# $Q^n$ speciation in calcium silicate glass: the two-tetrahedron model

## Composition fixes the mean

Consider a glass $x\,\mathrm{CaO}\cdot(1-x)\,\mathrm{SiO_2}$, with $x$ the mole fraction of CaO. The premises are that every Si sits in a tetrahedron of four oxygens, and that every oxygen is bonded either to two Si (bridging, BO) or to one Si (non-bridging, NBO). A tetrahedron with $n$ bridging corners is called $Q^n$, and $[Q^n]$ is the fraction of all Si in such tetrahedra.

Per mole of oxide units there are $2-x$ moles of oxygen and $4(1-x)$ moles of tetrahedron corners. Hence

$$
N_{\rm BO}+N_{\rm NBO}=2-x,\qquad 2N_{\rm BO}+N_{\rm NBO}=4(1-x).
$$

The solution is $N_{\rm BO}=2-3x$ and $N_{\rm NBO}=2x$, so that

$$
\frac{\rm NBO}{\rm Si}=\frac{2x}{1-x},\qquad
\langle n\rangle=\sum_n n\,[Q^n]=4-\frac{2x}{1-x},\qquad 0\le x\le \tfrac23 .
$$

The upper limit is the composition at which $N_{\rm BO}$ reaches zero. An alkali oxide $M_2\mathrm{O}$ also brings one oxygen per formula unit, so the same formulas hold for it.

The metasilicate has $x=1/2$, which gives two NBO per Si and $\langle n\rangle=2$. This mean does not fix the distribution: a glass of $Q^2$ alone and an equal mixture of $Q^1$ and $Q^3$ both satisfy it. The spread is described by the reaction

$$
2Q^n\rightleftharpoons Q^{n-1}+Q^{n+1},\qquad
K_n=\frac{[Q^{n-1}][Q^{n+1}]}{[Q^n]^2},\qquad n=1,2,3 .
$$

## The smallest model

The reaction involves two tetrahedra, so take two tetrahedra with eight labelled corners. At the metasilicate composition the pair is $\mathrm{Ca_2Si_2O_6}$, with four non-bridging oxygens and two bridging ones. Each bridging oxygen occupies two corners, so four of the eight corners are bridging and $n_1+n_2=4$.

Two further premises complete the model.

1. Any bridging corner may be joined to any other, including one on the same tetrahedron. The number of ways to join $S$ corners in pairs is $(S-1)!!$. It depends on $S$ alone and cancels from all ratios at fixed composition.
2. The reaction $2Q^n\to Q^{n-1}+Q^{n+1}$ costs the same energy $U\ge 0$ for each $n$. This is achieved by giving each tetrahedron the energy
$$
E_n=\tfrac12U(n-2)^2 ,
$$
since $E_{n-1}+E_{n+1}-2E_n=U$. A term linear in $n$ would add a constant at fixed composition and is omitted.

A tetrahedron with $n$ bridging corners can be realised in $\binom4n$ ways. With $y=e^{-U/k_BT}$ the pair has the following states.

| $(n_1,n_2)$ | Corner arrangements | Energy | Weight |
|---|---|---|---|
| $(2,2)$ | $6\times6=36$ | $0$ | $36$ |
| $(1,3)$ | $4\times4=16$ | $U$ | $16y$ |
| $(3,1)$ | $4\times4=16$ | $U$ | $16y$ |
| $(0,4)$ | $1$ | $4U$ | $y^4$ |
| $(4,0)$ | $1$ | $4U$ | $y^4$ |

The partition function, without the common joining factor, is

$$
Z_2=36+32y+2y^4 .
$$

The ratio of the weight of the products to that of the reactants, for labelled tetrahedra, is

$$
\frac{P(1,3)}{P(2,2)}=\frac{16y}{36}=\frac49\,y .
$$

For random placement, $U=0$ and $y=1$, the ratio is $4/9$. For $U/k_BT\to\infty$ it is zero, and both tetrahedra are $Q^2$.

The other two reactions follow from pairs of different composition. In $\mathrm{CaSi_2O_5}$ six corners are bridging, and $P(2,4)/P(3,3)=(6\times1)y/(4\times4)=\frac38y$. In $\mathrm{Ca_3Si_2O_7}$ two corners are bridging, and $P(0,2)/P(1,1)=\frac38y$. In one formula,

$$
\frac{P(n-1,n+1)}{P(n,n)}=\frac{\binom4{n-1}\binom4{n+1}}{\binom4n^2}\,e^{-U/k_BT}
=\left\{\tfrac38,\tfrac49,\tfrac38\right\}e^{-U/k_BT}\quad (n=3,2,1).
$$

## From the pair to the network

Now let $N$ tetrahedra share $S=N\langle n\rangle$ bridging corners under the same premises. Select two of them. In the states $(n-1,n+1)$ and $(n,n)$ the other $N-2$ tetrahedra hold the same number $S-2n$ of bridging corners, so their weight cancels. The pair ratio above therefore holds for every $N\ge2$ for which both states are possible.

The quantity $K_n$ is built from single-tetrahedron fractions, and it equals the pair ratio if the two tetrahedra are statistically independent. In the isolated pair they are not: $n_1=1$ forces $n_2=3$. There $[Q^1]=[Q^3]=16y/Z_2$ and $[Q^2]=36/Z_2$, so the quotient of fractions is $(4y/9)^2$, the square of the pair ratio.

The approach to independence can be followed for $U=0$. Placing $S$ bridging labels on $4N$ corners gives

$$
[Q^n]_N=\binom4n\binom{4N-4}{S-n}\bigg/\binom{4N}{S}.
$$

For the metasilicate, $S=2N$, this yields

$$
K_2(N)=\frac49\left(\frac{2N-2}{2N-1}\right)^2 .
$$

The value is 0.198 for $N=2$ and tends to $4/9$ for $N\to\infty$. In the same limit, at fixed $p=S/4N=\langle n\rangle/4$, the fractions become binomial:

$$
[Q^n]=\binom4n p^n(1-p)^{4-n},\qquad p=\frac{2-3x}{2(1-x)} .
$$

The powers of $p$ and $1-p$ cancel in $K_n$, which leaves $3/8$, $4/9$ and $3/8$ for $n=3,2,1$ at every composition with $0<p<1$. The joining of a tetrahedron to itself also disappears in this limit: a given bridging corner finds its partner on its own tetrahedron with probability at most $3/(S-1)$.

For $U>0$ the rest of a large network acts as a reservoir of bridging corners. Its weight changes by a constant factor $\lambda$ for each corner that it gives up, so

$$
[Q^n]=\frac{1}{Z_1}\binom4n\lambda^n e^{-U(n-2)^2/2k_BT},
$$

where $Z_1$ normalises the sum and $\lambda$ is fixed by $\langle n\rangle$. In $K_n$ the factors of $\lambda$ cancel, and

$$
K_n=\frac{\binom4{n-1}\binom4{n+1}}{\binom4n^2}\,e^{-U/k_BT}.
$$

The large network thus has the same constants as the pair ratios.

## The binary limit

Suppose that a network contains $Q^a$ and $Q^b$ with $b\ge a+2$. Replacing them by $Q^{a+1}$ and $Q^{b-1}$ keeps the composition and changes the energy by $-U(b-a-1)<0$. For $U/k_BT\to\infty$ a large network therefore contains at most two species, with adjacent $n$. This is the binary model. For $2\le\langle n\rangle\le3$ it gives

$$
[Q^3]=\langle n\rangle-2,\qquad [Q^2]=3-\langle n\rangle .
$$

In the binary model $K_n=0$ for each species $Q^n$ that is present. If $Q^n$ is absent, the quotient of fractions reads $0/0$ and is undefined, although the limit of $K_n$ for growing $U/k_BT$ is zero for all three $n$.

## Numbers for the metasilicate

At $\langle n\rangle=2$ the symmetry of the weights under $n\to4-n$ gives $\lambda=1$. With $s=\sqrt y=e^{-U/2k_BT}$,

$$
Z_1=6+8s+2s^4,\quad [Q^2]=\frac6{Z_1},\quad [Q^1]=[Q^3]=\frac{4s}{Z_1},\quad [Q^0]=[Q^4]=\frac{s^4}{Z_1}.
$$

Take an assumed reaction energy $U=$ 0.15 eV and an assumed temperature of 1000 K at which the speciation is frozen in. Then $U/k_BT=$ 1.74 and $y=$ 0.175. These two parameters define a model glass, and the middle column below belongs to that model.

| Large network, $x=1/2$ | Random, $U=0$ | Assumed $U$ | Binary |
|---|---|---|---|
| $[Q^4]$ | 0.0625 | 0.00327 | 0 |
| $[Q^3]$ | 0.250 | 0.178 | 0 |
| $[Q^2]$ | 0.375 | 0.637 | 1 |
| $[Q^1]$ | 0.250 | 0.178 | 0 |
| $[Q^0]$ | 0.0625 | 0.00327 | 0 |
| $K_3$ | 0.375 | 0.0658 | undefined |
| $K_2$ | 0.444 | 0.0780 | 0 |
| $K_1$ | 0.375 | 0.0658 | undefined |

In the isolated pair the probability of the state $(2,2)$ is 0.514 for random placement and 0.865 for the assumed $U$. The corresponding ratios $P(1,3)/P(2,2)$ are 0.444 and 0.0780, equal to the entries for $K_2$ in the table.

## A second composition

The constants should survive a change of composition. At $x=$ 0.4 the mean is $\langle n\rangle=$ 2.67 and $p=$ 0.667. For the assumed $U$ and temperature, the condition on the mean gives $\lambda=$ 5.68.

| Large network, $x=$ 0.4 | Random, $U=0$ | Assumed $U$ | Binary |
|---|---|---|---|
| $[Q^4]$ | 0.198 | 0.0591 | 0 |
| $[Q^3]$ | 0.395 | 0.566 | 0.667 |
| $[Q^2]$ | 0.296 | 0.357 | 0.333 |
| $[Q^1]$ | 0.0988 | 0.0176 | 0 |
| $[Q^0]$ | 0.0123 | 5.68 × 10⁻⁵ | 0 |
| $K_3$ | 0.375 | 0.0658 | 0 |
| $K_2$ | 0.444 | 0.0780 | 0 |
| $K_1$ | 0.375 | 0.0658 | undefined |

The fractions have changed, while $K_n$ in the first two columns has kept its values.

Random placement, the assumed $U$ and the binary limit are compared in the figure through $[Q^2]$ in a large network as a function of $x$, with $U=$ 0.15 eV and a temperature of 1000 K for the assumed case. All three curves peak at the metasilicate, $x=1/2$, where the assumed $U$ lies between the two limits. The binary curve is zero for $x\le1/3$ and $x\ge3/5$, whereas the other two keep tails there.

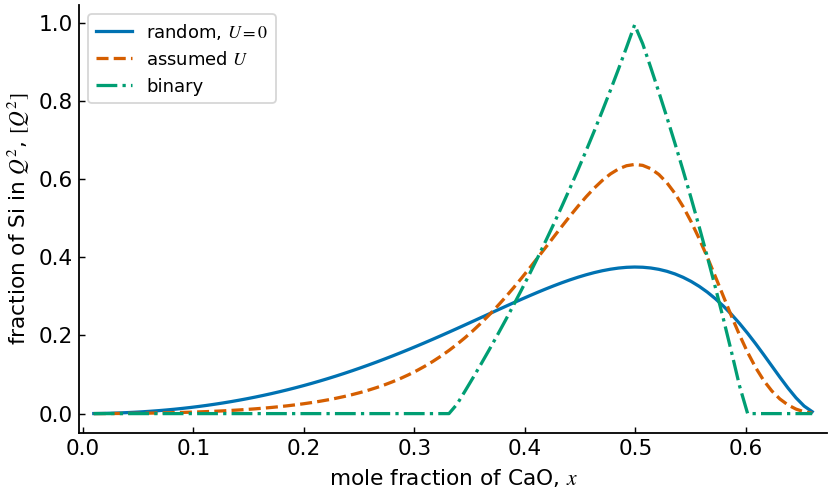

The ratio of two constants removes the energy as well:

$$
\frac{K_3}{K_2}=\frac{K_1}{K_2}=\frac{3/8}{4/9}=\frac{27}{32}.
$$

It tests the premise of a common $U$ without knowledge of $U$ or of the temperature. A single constant then gives the energy,

$$
U=k_BT\ln\frac{4}{9K_2},
$$

with $U=0$ for random placement and $U/k_BT\to\infty$ in the binary limit.